# How many frames really count?

A simulation run with a cheap potential can be corrected afterwards. Each stored frame gets a weight $w=e^{-\Delta/k_BT}$, where $\Delta$ is the accurate energy minus the cheap one. Unequal weights waste frames: of many independent frames, only a fraction

$$f=\frac{\langle w\rangle_0^2}{\langle w^2\rangle_0}$$

is effective for averaging a quantity unrelated to the weights. Here $\langle\cdot\rangle_0$ is an average over the cheap simulation. The curves below show which frames supply $\langle w^2\rangle_0$ in a model: a ring of $N$ sites at 300 K, with Gaussian energy errors of 3 meV per site, correlated between neighbours.

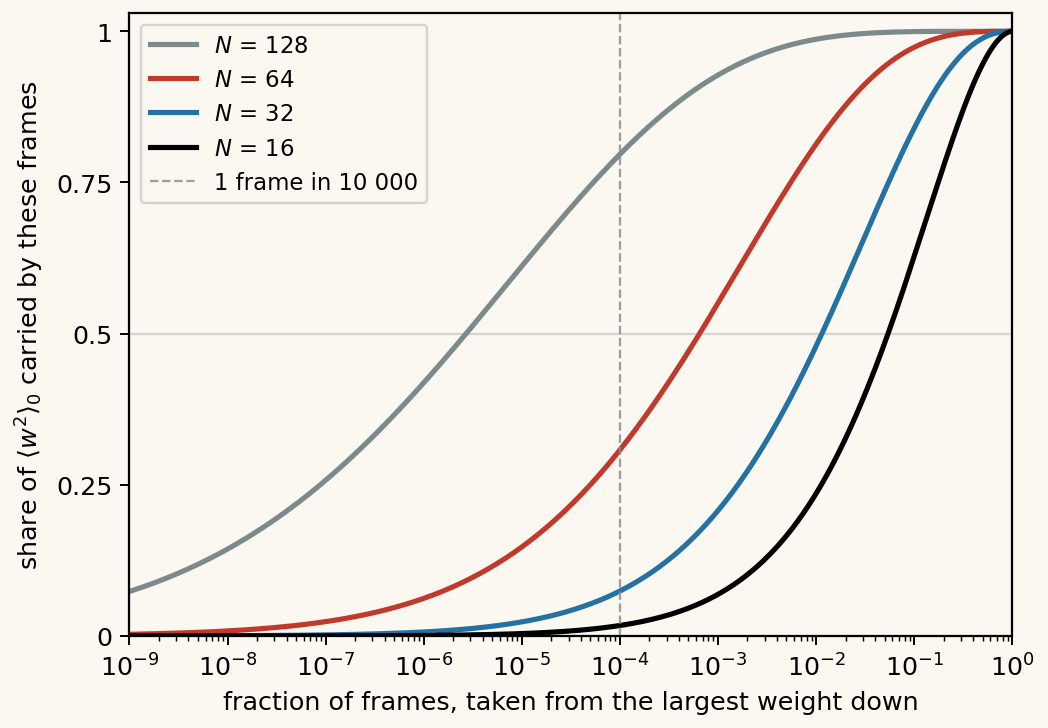

The fraction $f$ is not plotted, but one point on each curve is enough to find it. In this model $\ln w$ follows a bell curve of standard deviation $s$. Multiplying that bell curve by $w^2$ shifts its centre up by $2s$ standard deviations. Half of $\langle w^2\rangle_0$ therefore comes from frames more than $2s$ standard deviations above the mean of $\ln w$. The same Gaussian integrals give $f=e^{-s^2}$.

Follow the blue curve to the horizontal line at 0.5 and read straight down. The crossing lies close to a labelled tick. In a table of the normal distribution, an upper tail of that size begins about 2.3 standard deviations above the mean. So $2s\approx2.3$, $s^2\approx1.3$ and

$$f\approx e^{-1.3}\approx0.27.$$

Now double the ring. The variance of the total error grows in proportion to $N$, so $s^2\approx2.6$ and $f$ is squared, to about 0.07. The red curve can test this: $2s\approx3.2$, and the normal tail beyond 3.2 holds about 7 frames in 10 000. Compare that with the red crossing.

Halving the ring instead takes the square root, $f\approx0.52$. Check it from the black crossing and a normal table.